\section*{Row disturbance in DRAM: the threshold count of the weakest cell}

\subsection*{Model and conventions}

Repeated activation of one DRAM row, the aggressor, disturbs the charge stored in an adjacent row, the victim. Let $N$ be the number of aggressor activations between two successive refreshes of the victim. Each cell has a fixed threshold count $T$ and flips when $N\ge T$. Temperature, timing and data pattern are held fixed, and every cell counted stores the value that can be disturbed. An array is tested at count $N$ by exposing each of its rows in turn to $N$ activations within one refresh interval. The array fails if at least one cell flips; the model contains no error correction and no repair.

Unless a problem states otherwise, two premises hold. First, every threshold follows the Weibull distribution
\begin{equation}
F(N)=\Pr(T\le N)=1-\exp\left[-\left(\frac{N}{N_0}\right)^{\beta}\right],\qquad N\ge 0,
\label{eq:F}
\end{equation}
with scale $N_0>0$ and shape $\beta>0$. Second, the thresholds of different cells are mutually independent. The survival function is $S(N)=1-F(N)$, and angle brackets denote a mean over the distribution.

Counts are treated as continuous. The first whole count that flips a cell is $\lceil T\rceil$, and since $T\le\lceil T\rceil<T+1$, rounding up raises any mean threshold by less than one activation.

\subsection*{Problem 1. A single cell}

(a) Find the probability density of $T$ and the count at which a cell has flipped with probability $p$. (b) Find the form of $F$ at low counts. (c) Calculate the mean and the variance of $T$.

\paragraph{Solution.}
(a) Differentiating Eq.~\eqref{eq:F} gives the density
\begin{equation}
f(N)=\frac{\beta}{N_0}\left(\frac{N}{N_0}\right)^{\beta-1}\exp\left[-\left(\frac{N}{N_0}\right)^{\beta}\right].
\label{eq:density}
\end{equation}
For $0<p<1$ the condition $F(N)=p$ is equivalent to $(N/N_0)^\beta=-\ln(1-p)$, so the $p$-quantile is
\begin{equation}
n_p=N_0\left[-\ln(1-p)\right]^{1/\beta}.
\label{eq:quantile}
\end{equation}
In particular, the scale $N_0$ is the count at which a cell has flipped with probability $1-e^{-1}$, whatever the shape.

(b) Put $u=(N/N_0)^\beta$. Since $1-e^{-u}\le u$, and $(1-e^{-u})/u\to1$ as $u\to0$,
\begin{equation}
F(N)\le\left(\frac{N}{N_0}\right)^{\beta},\qquad
\lim_{N\to0}\frac{F(N)}{(N/N_0)^\beta}=1.
\label{eq:tail}
\end{equation}
The shape $\beta$ is therefore the exponent of the lower tail of the distribution.

(c) The same substitution gives $f(N)\,dN=e^{-u}\,du$ and $N=N_0u^{1/\beta}$. With Euler's integral $\Gamma(z)=\int_0^\infty u^{z-1}e^{-u}\,du$, the moment of order $k>0$ is
\begin{equation}
\langle T^k\rangle=N_0^k\int_0^\infty u^{k/\beta}e^{-u}\,du
=N_0^k\,\Gamma\left(1+\frac{k}{\beta}\right).
\label{eq:moments}
\end{equation}
The cases $k=1$ and $k=2$ yield
\begin{equation}
\langle T\rangle=N_0\,\Gamma\left(1+\frac1\beta\right),\qquad
\mathrm{Var}\,T=N_0^2\left[\Gamma\left(1+\frac2\beta\right)-\Gamma^2\left(1+\frac1\beta\right)\right].
\label{eq:cell}
\end{equation}

\subsection*{Problem 2. The weakest of $M$ cells}

An array of $M$ cells first fails at the count $T_{\min}=\min(T_1,\dots,T_M)$. (a) Show that $T_{\min}$ is Weibull distributed and find its parameters. (b) Describe how its distribution function $F_M$ changes with $M$ in a plot of $\ln[-\ln(1-F_M)]$ against $\ln N$. (c) Bound the failure probability when the premise of independence is dropped.

\paragraph{Solution.}
(a) The array survives the count $N$ precisely when every one of its thresholds exceeds $N$. By independence the probability of this joint event is the product of the individual probabilities:
\begin{equation}
\Pr(T_{\min}>N)=\prod_{i=1}^{M}\Pr(T_i>N)=S(N)^M
=\exp\left[-M\left(\frac{N}{N_0}\right)^{\beta}\right].
\label{eq:product}
\end{equation}
The factor $M$ can be absorbed into the scale, because $M(N/N_0)^\beta=[N/(N_0M^{-1/\beta})]^\beta$. Hence
\begin{equation}
F_M(N)=1-\exp\left[-\left(\frac{N}{N_M}\right)^{\beta}\right],\qquad
N_M=N_0\,M^{-1/\beta}.
\label{eq:FM}
\end{equation}
This is Eq.~\eqref{eq:F} with the same shape and the scale $N_M$. No limit has been taken, so the result holds for every whole number $M\ge1$.

(b) Taking the logarithm of Eq.~\eqref{eq:product}, changing the sign and taking the logarithm again gives
\begin{equation}
\ln\left[-\ln(1-F_M)\right]=\beta\ln\frac{N}{N_0}+\ln M.
\label{eq:plot}
\end{equation}
Arrays of different sizes give parallel straight lines of slope $\beta$. Relative to the single cell, the line is raised by $\ln M$, which is the same as a shift towards lower counts by $(\ln M)/\beta$.

(c) Failure of the array is the union of the $M$ events $T_i\le N$. The probability of a union is at least that of any one member and at most the sum over all members. Together with Eq.~\eqref{eq:tail} this gives, for any dependence between the cells,
\begin{equation}
F(N)\le\Pr(T_{\min}\le N)\le M F(N)\le M\left(\frac{N}{N_0}\right)^{\beta}.
\label{eq:union}
\end{equation}
The lower bound is reached when all cells share one and the same random threshold; the array size then has no effect. The scaling in Eq.~\eqref{eq:FM} thus does not follow from the single-cell distribution alone. The upper bound shows that the failure probability is at most $p$ for all counts up to
\begin{equation}
n_{\mathrm U}=N_0\left(\frac{p}{M}\right)^{1/\beta},
\label{eq:nU}
\end{equation}
whether or not the cells are independent.

\subsection*{Problem 3. Mean, scatter and quantiles of the minimum}

(a) Find the mean $\mu_M$ and the standard deviation $\sigma_M$ of $T_{\min}$. (b) Find the count at which a fraction $p$ of all arrays fails, and the fraction that fails at the count $\mu_M$. (c) Express $\beta$ and $N_0$ through the means for two different array sizes.

\paragraph{Solution.}
(a) Because $T_{\min}$ is Weibull distributed, the results of Problem 1 apply with $N_0$ replaced by $N_M$. Equation~\eqref{eq:cell} then gives the weakest-cell scaling of the threshold count,
\begin{equation}
\boxed{\;\mu_M=\langle T_{\min}\rangle=N_0\,M^{-1/\beta}\,\Gamma\left(1+\frac1\beta\right)\;}
\label{eq:mean}
\end{equation}
for independent cells that all follow Eq.~\eqref{eq:F}. Each doubling of the array multiplies the mean by $2^{-1/\beta}$. The standard deviation carries the same factor $N_M$, which cancels in the ratio
\begin{equation}
\frac{\sigma_M}{\mu_M}=\left[\frac{\Gamma(1+2/\beta)}{\Gamma^2(1+1/\beta)}-1\right]^{1/2}.
\label{eq:cv}
\end{equation}
The relative scatter from array to array is therefore equal to that from cell to cell, however large the array is.

(b) Equation~\eqref{eq:quantile} with the scale $N_M$ gives
\begin{equation}
n_p(M)=N_0\,M^{-1/\beta}\left[-\ln(1-p)\right]^{1/\beta}.
\label{eq:npM}
\end{equation}
Every quantile scales with $M$ in the same way as the mean. Inserting Eq.~\eqref{eq:mean} into Eq.~\eqref{eq:FM} gives
\begin{equation}
F_M(\mu_M)=1-\exp\left\{-\left[\Gamma\left(1+\frac1\beta\right)\right]^{\beta}\right\},
\label{eq:atmean}
\end{equation}
which is fixed by $\beta$ and independent of $M$. An activation limit that is to meet a prescribed failure probability must therefore be taken from Eq.~\eqref{eq:npM}.

(c) For sizes $M_1\ne M_2$, Eq.~\eqref{eq:mean} gives $\mu_{M_1}/\mu_{M_2}=(M_2/M_1)^{1/\beta}$. Solving for the shape, and then for the scale,
\begin{equation}
\beta=\frac{\ln(M_2/M_1)}{\ln(\mu_{M_1}/\mu_{M_2})},\qquad
N_0=\frac{\mu_{M_1}\,M_1^{1/\beta}}{\Gamma(1+1/\beta)}.
\label{eq:invert}
\end{equation}
Within the model, the means at two sizes determine the distribution of the minimum at every size.

\subsection*{Problem 4. A charge-loss model with the same lower tail}

Replace Eq.~\eqref{eq:F} by the following assumed model. A cell flips once it has lost a critical charge $Q_c$, the same for all cells. Each activation removes a charge $q$ that is fixed for a given cell and independent from cell to cell, with $\Pr(q>q')=(q_0/q')^\beta$ for $q'\ge q_0$ and $\beta\ge1$. (a) Find the distribution of $T_{\min}$ and its limit for large $M$. (b) Calculate its mean and bound the relative difference from Eq.~\eqref{eq:mean}.

\paragraph{Solution.}
(a) The threshold is $T=Q_c/q$, so $T\le N$ means $q\ge Q_c/N$. Defining $N_0=Q_c/q_0$, we have $\Pr(T\le N)=(N/N_0)^\beta$ for $0\le N\le N_0$, and no threshold exceeds $N_0$. This distribution has the lower tail of Eq.~\eqref{eq:tail}. By independence the array survives with probability $[1-(N/N_0)^\beta]^M$. Write $N=xN_M$ with $N_M=N_0M^{-1/\beta}$. For fixed $x$ and $M\ge x^\beta$,
\begin{equation}
\Pr(T_{\min}>xN_M)=\left(1-\frac{x^\beta}{M}\right)^{M}\longrightarrow e^{-x^\beta}
\qquad(M\to\infty).
\label{eq:limit}
\end{equation}
The limit is the Weibull law of Eq.~\eqref{eq:FM}.

(b) The mean of a non-negative random variable is the integral of its survival function. With $u=(N/N_0)^\beta$ and Euler's beta integral, the mean $\tilde\mu_M$ of this model is
\begin{equation}
\tilde\mu_M=\frac{N_0}{\beta}\int_0^1u^{1/\beta-1}(1-u)^M\,du
=N_0\,\Gamma\left(1+\frac1\beta\right)\frac{\Gamma(M+1)}{\Gamma(M+1+1/\beta)}.
\label{eq:powermean}
\end{equation}
Put $s=1/\beta$, so that $0<s\le1$. The ratio to Eq.~\eqref{eq:mean} is $\tilde\mu_M/\mu_M=M^s\,\Gamma(M+1)/\Gamma(M+1+s)$. Since $1-u\le e^{-u}$, the survival function of this model nowhere exceeds that of Eq.~\eqref{eq:product}, and the ratio is at most one. For a lower bound we use the convexity of $\ln\Gamma$:
\begin{equation}
\Gamma(M+1+s)\le\Gamma(M+1)^{1-s}\,\Gamma(M+2)^{s}=(M+1)^s\,\Gamma(M+1).
\end{equation}
The ratio is thus at least $(1+1/M)^{-s}$, which by Bernoulli's inequality is at least $1-s/M$. Altogether,
\begin{equation}
1-\frac{1}{\beta M}\le\frac{\tilde\mu_M}{\mu_M}\le1.
\label{eq:bound}
\end{equation}
The two cell distributions differ at high counts but share their lower tail, and the means of their minima agree to within the fraction $1/(\beta M)$.

\subsection*{Problem 5. From dies to a module}

Return to Weibull cells. A module contains $D$ dies. Die $j$ has $M_j$ cells of scale $N_{0,j}$; all cells have the same shape $\beta$ and are independent, within a die and between dies. (a) Find the distribution of the module threshold. (b) Find the probability that the weakest cell of the module lies on die $j$. (c) Specialise to identical dies.

\paragraph{Solution.}
(a) By Eq.~\eqref{eq:FM} the minimum on die $j$ is Weibull distributed with scale $a_j=N_{0,j}M_j^{-1/\beta}$. The module survives when all its dies survive, which has probability $\prod_j\exp[-(N/a_j)^\beta]=\exp[-N^\beta\sum_ja_j^{-\beta}]$. The module threshold is therefore Weibull distributed with shape $\beta$, and its scale and mean are
\begin{equation}
a=\left(\sum_{j=1}^{D}a_j^{-\beta}\right)^{-1/\beta},\qquad
\mu_{\mathrm{mod}}=a\,\Gamma\left(1+\frac1\beta\right).
\label{eq:module}
\end{equation}

(b) The distributions are continuous, so ties have probability zero. Die $j$ holds the weakest cell if its minimum lies at some count $N$ while all other dies survive that count. Multiplying its density, of the form of Eq.~\eqref{eq:density}, by the survival functions of the others and integrating gives
\begin{equation}
P_j=\int_0^\infty\frac{\beta N^{\beta-1}}{a_j^{\beta}}\,e^{-(N/a)^\beta}\,dN
=\left(\frac{a}{a_j}\right)^{\beta}
=\frac{a_j^{-\beta}}{\sum_i a_i^{-\beta}}.
\label{eq:share}
\end{equation}

(c) Let every die have $M_d$ cells of scale $N_0$, and hence the scale $a_d=N_0M_d^{-1/\beta}$ and the mean $\mu_d=a_d\,\Gamma(1+1/\beta)$. Then $P_j=1/D$ and
\begin{equation}
a=a_d\,D^{-1/\beta}=N_0\,(DM_d)^{-1/\beta},\qquad
\mu_{\mathrm{mod}}=\mu_d\,D^{-1/\beta}.
\label{eq:identical}
\end{equation}
Taking the minimum first within each die and then over the dies reproduces Eq.~\eqref{eq:mean} with $M=DM_d$. At any count, a die failure probability $p_d$ corresponds to the module failure probability
\begin{equation}
p_{\mathrm{mod}}=1-(1-p_d)^D.
\label{eq:pmod}
\end{equation}

\subsection*{Problem 6. A module of eight dies}

A module has $D=8$ dies of $M_d=2^{33}$ cells each. Take the assumed model parameters $N_0=2.0 \times 10^{6}$ and $\beta=6$, an assumed refresh interval $t_{\mathrm{ref}}=32$~ms and an assumed time $t_{\mathrm c}=50$~ns per activation. All results below belong to this model.

(a) Calculate the mean threshold and its scatter for one cell, one die and the module. (b) What fraction of modules fails at the mean threshold of the module, and at that of a die? (c) Find the largest whole count at which the module failure probability does not exceed $p=0.001$. (d) Compare the mean thresholds with the count that fits into one refresh interval, taking the whole interval as available for activations. (e) Let one die have the assumed lower cell scale $rN_0$ with $r=0.8$. Find the new module mean and the probability that this die holds the weakest cell.

\paragraph{Solution.}
(a) The module contains $M=DM_d=2^{36}=6.87 \times 10^{10}$ cells, so that $M^{-1/\beta}=2^{-6}$. With $\Gamma(1+1/\beta)=0.9277$, Eq.~\eqref{eq:mean} gives
\begin{equation}
\mu_{\mathrm{mod}}=N_0\,(8M_d)^{-1/\beta}\,\Gamma\left(1+\frac1\beta\right)=2.90 \times 10^{4}.
\label{eq:result}
\end{equation}
By Eq.~\eqref{eq:cv} the standard deviation is $19.4$\,\% of the mean at every size. Equations~\eqref{eq:FM}, \eqref{eq:mean}, \eqref{eq:cv} and \eqref{eq:npM} give the following counts, with the quantile taken at $p=0.001$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Array & Scale & Mean & Standard deviation & Quantile $n_p$\\
\hline
One cell & $2.00 \times 10^{6}$ & $1.86 \times 10^{6}$ & $3.60 \times 10^{5}$ & $6.33 \times 10^{5}$\\
One die & $4.42 \times 10^{4}$ & $4.10 \times 10^{4}$ & $7940$ & $1.40 \times 10^{4}$\\
Eight dies & $3.125 \times 10^{4}$ & $2.90 \times 10^{4}$ & $5620$ & $9880$\\
\hline
\end{tabular}
\end{center}

The step from one die to eight multiplies each entry by $8^{-1/\beta}=1/\sqrt2$, a reduction of $29.3$\,\%. By Eq.~\eqref{eq:bound}, the charge-loss model with the same $N_0$ and $\beta$ would change the module mean by a fraction of at most $2.43 \times 10^{-12}$.

(b) According to Eq.~\eqref{eq:atmean}, $47.1$\,\% of the modules fail at the count $\mu_{\mathrm{mod}}$. The same fraction of single dies fails at the count $\mu_d$. Equation~\eqref{eq:pmod} then gives, for modules tested at $\mu_d$,
\begin{equation}
p_{\mathrm{mod}}=1-\exp\left\{-8\left[\Gamma\left(1+\frac1\beta\right)\right]^{\beta}\right\}=0.994.
\end{equation}

(c) Equation~\eqref{eq:npM} gives $n_p=9882.9$. Since $F_M$ increases with $N$, the largest admissible whole count is $9882$, which is $34.1$\,\% of the module mean. The bound of Eq.~\eqref{eq:nU} gives $n_{\mathrm U}=9882.1$ and rounds down to the same whole number. This limit therefore meets the requirement even if the cells are not independent. If the quantile of a single die were used as the limit, Eq.~\eqref{eq:pmod} would give the module failure probability $1-(1-p)^8=0.00797$, nearly eight times the permitted value.

(d) One refresh interval accommodates
\begin{equation}
N_{\max}=\frac{t_{\mathrm{ref}}}{t_{\mathrm c}}=6.40 \times 10^{5}
\end{equation}
activations. This is less than the mean threshold of a single cell, and a given cell flips at this count with probability $F(N_{\max})=0.00107$. It is, however, $22.1$ times the mean threshold of the module, which is reached after $\mu_{\mathrm{mod}}t_{\mathrm c}=1.45$~ms of continuous activation. To meet the requirement of part (c), a victim row whose aggressor is activated continuously must be refreshed at intervals no longer than $n_pt_{\mathrm c}=0.494$~ms.

The comparison with $N_{\max}$ extends to any array size: the figure shows the mean threshold of Eq.~\eqref{eq:mean} and the quantile of Eq.~\eqref{eq:npM} for $p=0.001$ against $M$, with $N_0=2.0 \times 10^{6}$ and $\beta=6$ held fixed. On logarithmic axes they are parallel lines of slope $-1/\beta$, so the admissible count is the same fraction of the mean at every size. The mean drops below $N_{\max}$ at about $590$ cells, far fewer than a single die contains.

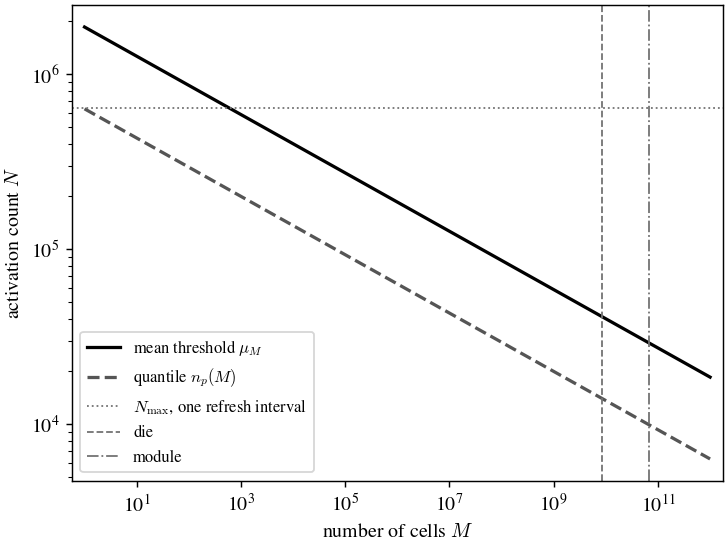

(e) The weak die has the scale $ra_d$. In the sum of Eq.~\eqref{eq:module} it counts as $w=r^{-\beta}=3.81$ ordinary dies, so the module scale becomes $a_d(7+w)^{-1/\beta}$. The new mean, and the probability from Eq.~\eqref{eq:share} that the weak die holds the weakest cell, are
\begin{equation}
\mu'_{\mathrm{mod}}=\mu_{\mathrm{mod}}\left(\frac{8}{7+w}\right)^{1/\beta}=2.76 \times 10^{4},\qquad
P_{\mathrm{weak}}=\frac{w}{7+w}=0.353.
\end{equation}
Lowering the scale of one die by $20$\,\% thus raises its probability of holding the weakest cell from $1/8$ to $0.353$, and lowers the mean threshold count of the eight-die module by $4.90$\,\%, from $2.90 \times 10^{4}$ to $2.76 \times 10^{4}$ activations.